QUESTION: Switch stays down although I cancelled the mean charge offset. Why?

I am modelling a capacitive switch with an aluminium nitride film. A square metal plate of side 0.1 mm hangs above the film and is grounded. The electrode under the film is at voltage V. The film is 200 nm thick, and I assumed a relative permittivity of 9. Stops at the rim keep a gap of 50 nm when the switch is closed. With no electrostatic force the gap is 2000 nm, and the assumed spring constant is 10 N/m.

The film is charged only at its centre: a square of half the plate's side holds 10¹² trapped electrons per cm² at the film surface, and the rest holds none. I set V to the area average of the offset voltage, so that the plate carries no net charge. I expected the force to vanish and the plate to rise. In the model it stays down. Is there a voltage that opens it? And could charge with zero mean do the same at V = 0?

ANSWER

No voltage opens it, and yes, zero-mean charge can do the same. The force follows the mean of the squared field, and a zero mean field does not make that vanish. Let Vm and S be the area mean and standard deviation of the local offset voltage, and let Vr be the release voltage of the same switch without charge. For wide charge patches,

F ∝ (V − Vm)² + S²

and the closed switch releases when

|V − Vm| < √(Vr² − S²), with S < Vr.

For S ≥ Vr no voltage satisfies the condition, whatever Vm is. Two derivations follow.

SET-UP AND CONVENTIONS

The plate is rigid, stays parallel to the film and is at potential 0. The film has thickness d and relative permittivity εᵣ, and is a rigid linear dielectric. Its upper surface carries a frozen charge σ(x,y) per area. The gap g has permittivity ε₀. The facing area is A, and ⟨…⟩ is an average over it. Fields beyond the plate's rim, adhesion and the area of the stops are left out.

The local offset voltage is

v(x,y) = −σ(x,y) d/(ε₀εᵣ),

so trapped electrons give a positive v. Its mean is Vm = ⟨v⟩ and its variance is S² = ⟨(v − Vm)²⟩. Define the effective gap H = g + d/εᵣ, with value Hc at the closed gap gc and H₀ at the spring's rest gap g₀.

F is the closing force, counted positive towards the film. The spring pulls the plate up with k(g₀ − g) = k(H₀ − H). Without charge, the two forces balance on the stops at V = Vr:

ε₀A Vr²/(2Hc²) = k(g₀ − gc).

Leaving the stops must also lead to an open switch. Both derivations give a closing force B/H² with B independent of g. The net upward force is then

[k(H₀ − H)H² − B]/H².

The slope of (H₀ − H)H² is H(2H₀ − 3H), which is positive for H < 2H₀/3. If Hc < 2H₀/3 and the bracket is positive at Hc, it stays positive at least up to H = 2H₀/3. The plate therefore leaves the stops and moves beyond that point. If the bracket is zero or negative at Hc, a plate at rest stays down. Release is thus decided by the force at the closed gap.

DERIVATION 1: STRESS ON THE PLATE, COLUMN BY COLUMN

Take every patch to be much wider than g and d. Above a point inside a patch the field is then vertical and uniform within each layer. Let E be the upward field in the gap and E′ the upward field in the film.

The voltage between electrode and plate gives

gE + dE′ = V.

Gauss's law at the charged surface gives

ε₀E − ε₀εᵣE′ = σ.

The second equation yields E′ = E/εᵣ − σ/(ε₀εᵣ). Inserting this in the first,

E(g + d/εᵣ) = V + σd/(ε₀εᵣ) = V − v,

so that

E = (V − v)/H.

The offset v is therefore the electrode voltage that cancels the gap field at that place.

The field pulls on the metal surface with the Maxwell stress ε₀E²/2, whichever sign E has. Since the plate is rigid and parallel, H is the same everywhere and the total force is

F = ε₀A⟨(V − v)²⟩/(2H²).

Write V − v = (V − Vm) − (v − Vm) and square it. The cross term is −2(V − Vm)⟨v − Vm⟩, which is zero by the definition of Vm. What remains is

F = ε₀A[(V − Vm)² + S²]/(2H²).

This has the form B/H². Release requires F < k(g₀ − gc) at H = Hc. Dividing by the balance that defines Vr gives

(V − Vm)² + S² < Vr².

If S < Vr, this is |V − Vm| < √(Vr² − S²). As S rises to Vr the interval shrinks to nothing. At S = Vr and V = Vm the closing force equals the spring force, so the plate at rest stays down.

The mean gap field is (V − Vm)/H. Setting V = Vm makes it zero, and with it the net charge on the plate. The force that remains is ε₀AS²/(2H²): positive and negative parts of the plate's charge cancel in the sum, but both are pulled towards the film.

DERIVATION 2: ENERGY OF CHARGE MODES

This route uses neither the local field law nor the stress, and it lets the patches have any width until the last step.

Step 1: force from energy. Let U be the field energy and Q the charge on the electrode. Widen the gap slowly by dg at fixed V. The external work F dg and the battery's work V dQ together equal dU. Hence

F = ∂G/∂g, with G = U − VQ.

In a linear dielectric with the plate at potential 0, U = ½∫σφ dA + ½QV, where φ is the potential of the charged surface. Therefore

G = ½∫σφ dA − ½QV.

Step 2: modes. On a square plate with no lateral field at its rim, expand σ in products of cosines:

σ = s₀ + Σ sⱼψⱼ(x,y), with ⟨ψⱼ⟩ = 0, ⟨ψᵢψⱼ⟩ = δᵢⱼ and ∇²ψⱼ = −qⱼ²ψⱼ.

The sum runs over all modes except the uniform one. The offset has the amplitudes vⱼ = −sⱼd/(ε₀εᵣ), so Vm = −s₀d/(ε₀εᵣ) and S² = Σ vⱼ².

Step 3: uniform mode. Let Cg = ε₀/g and Cd = ε₀εᵣ/d be capacitances per area. The surface potential φ₀ obeys

s₀ = Cgφ₀ + Cd(φ₀ − V), so φ₀ = (s₀ + CdV)/(Cg + Cd).

The electrode charge is Q = A·Cd(V − φ₀), since the other modes have zero mean. This part of G is

G₀/A = ½s₀φ₀ − ½CdV(V − φ₀) = (s₀ + CdV)²/[2(Cg + Cd)] − ½CdV².

With ∂Cg/∂g = −ε₀/g² and s₀ = −CdVm, the derivative is

(1/A) ∂G₀/∂g = (ε₀/2)·{Cd(V − Vm)/[g(Cg + Cd)]}² = ε₀(V − Vm)²/(2H²),

because g(Cg + Cd)/Cd = g + d/εᵣ = H.

Step 4: a nonuniform mode. Drop the index j for the moment. Both metals are equipotentials, so the mode's potential vanishes on them. With z measured upward from the film surface, Laplace's equation gives

gap: φ sinh[q(g − z)]/sinh(qg)
film: φ sinh[q(z + d)]/sinh(qd)

each multiplied by ψ. The jump of the displacement field at z = 0 is

s = ε₀qφ[coth(qg) + εᵣcoth(qd)].

The mode's share of G is ½sφ per area, or

s²/{2ε₀q[coth(qg) + εᵣcoth(qd)]}.

Modes do not mix in ∫σφ dA, because they are orthogonal. Differentiate with respect to g, using ∂coth(qg)/∂g = −q/sinh²(qg), and replace s by v. The force per area is

K(q)·ε₀v²/(2H²), with
K(q) = {(1 + εᵣg/d)/[cosh(qg) + εᵣsinh(qg)coth(qd)]}².

Step 5: sum. For patches of any width,

F = ε₀A[(V − Vm)² + Σ K(qⱼ)vⱼ²]/(2H²).

Step 6: wide patches. As q → 0, sinh(qg)coth(qd) → g/d, so K → 1. For q > 0, the logarithmic derivative of sinh(qg)coth(qd) with respect to q is

g coth(qg) − 2d/sinh(2qd).

The first term is larger than 1/q and the amount subtracted is smaller than 1/q. The denominator of K therefore grows with q, and K falls from 1.

Now let g and d shrink relative to the pattern, with g/d fixed. Choose finitely many modes that carry all of S² except a fraction η. Their K tend to 1, while the others contribute between 0 and ηS². Since η can be as small as desired, Σ K(qⱼ)vⱼ² → S², and

F = ε₀A[(V − Vm)² + S²]/(2H²).

Requiring F < k(g₀ − gc) at Hc again gives (V − Vm)² + S² < Vr², hence |V − Vm| < √(Vr² − S²) for S < Vr and no release voltage for S ≥ Vr.

Step 5 adds a bound. Because K < 1 for every nonuniform mode, patches of finite width hold the plate less strongly than wide patches with the same S.

WHAT EACH ROUTE ASSUMES

Both routes assume the set-up above: a rigid parallel plate, frozen surface charge, a linear film, a linear spring, no adhesion, and Hc < 2H₀/3.

Derivation 1 assumes from the start that patches are much wider than the gap and the film thickness, so that lateral fields can be dropped. It takes the Maxwell stress as known. It needs no energy balance and no particular plate outline.

Derivation 2 assumes a slow displacement at fixed voltage, the energy expression of a linear dielectric, and a square plate without lateral field at its rim. It keeps the lateral fields between patches. Wide patches enter in its last step alone.

YOUR SWITCH

These values belong to your model, with its assumed permittivity and spring constant.

The closed effective gap is Hc = 72.2 nm, which satisfies Hc < 2H₀/3. The spring force on the stops is 1.95 × 10⁻⁵ N, and the uncharged release voltage is

Vr = Hc√[2k(g₀ − gc)/(ε₀A)] = 1.52 V.

The charged square covers the fraction f = 1/4 of the plate. With v = v₀ there and 0 elsewhere,

Vm = f v₀ and S² = f v₀² − f²v₀² = f(1 − f)v₀².

For n trapped electrons per area, v₀ = e n d/(ε₀εᵣ), where e is the elementary charge. Your density gives

v₀ = 4.02 V
Vm = 1.01 V
S = 1.74 V

S exceeds Vr. At your setting V = Vm the closing force is still 1.32 times the spring force, and any other voltage increases it.

The sharp edge of your charged square contains short-wave modes, so the wide-patch law needs a check. In each direction keep the constant term and the cosines with n = 1, 3, …, 19 periods across the plate. The squared coefficients of the charged square's profile are 1/4 for the constant and 2/(π²n²) for each cosine. Products of these terms, without the uniform one, carry the fraction 0.973 of S². Their largest q is 19·2π√2/L, with L the plate's side, where K = 0.946. Since K falls with q and every omitted term is positive, the force at V = Vm is at least 1.22 times the spring force. Your plate stays down at every V, with the lateral fields between patches included.

In the wide-patch law, the window closes at the density

n = ε₀εᵣVr/[e d√(f(1 − f))] = 8.71 × 10¹¹ per cm².

At 5 × 10¹¹ per cm² in the same square, S = 0.871 V and the switch releases for V between −0.738 V and 1.74 V.

The closing force divided by the spring force is plotted against V for the wide-patch law, with the gap held at 50 nm and the central square either uncharged or holding 5 × 10¹¹ or 10¹² trapped electrons per cm². The switch releases where a curve runs below 1. More charge moves the minimum to higher V and also lifts it, and at your density the whole curve lies above 1.

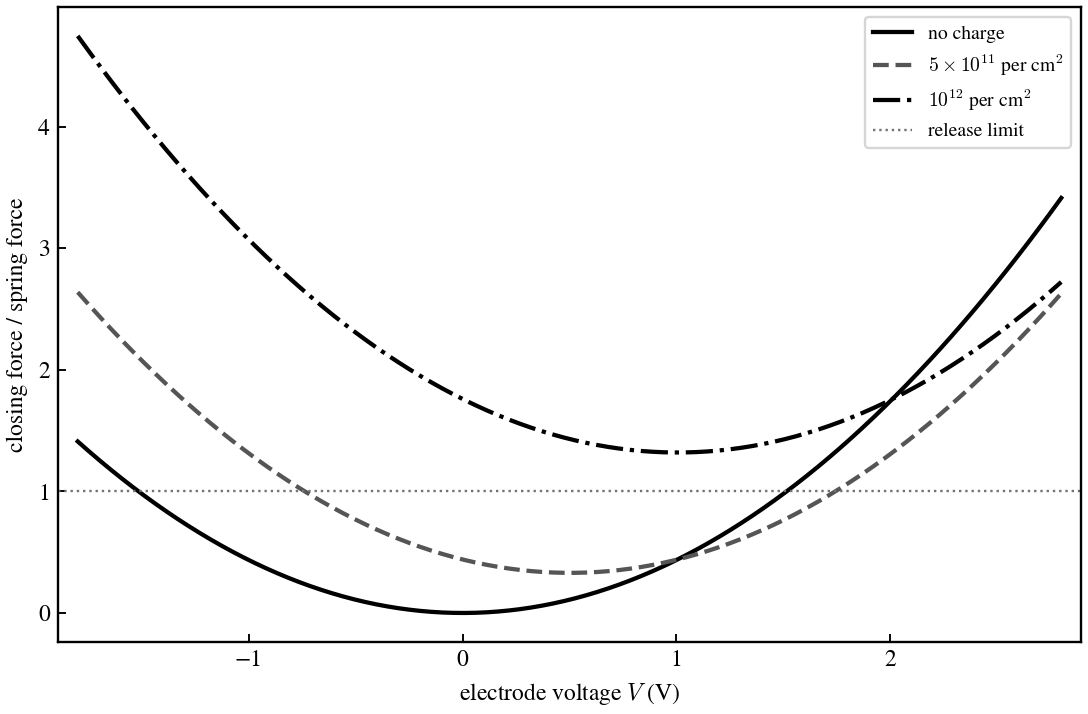

For the zero-mean case, keep the charge inside the central square but split that square into a core and a surrounding ring of equal area. Let the core hold trapped holes and the ring the same density of trapped electrons. Then v = −v₀ on f/2 of the plate, +v₀ on another f/2 and 0 elsewhere, so

Vm = 0 and S = √f·v₀.

The wide-patch window now vanishes at 7.54 × 10¹¹ charges per cm². At your density S = 2.01 V, again above Vr. The plate stays down at V = 0, and a bias of either sign adds V² to the S² that already holds it.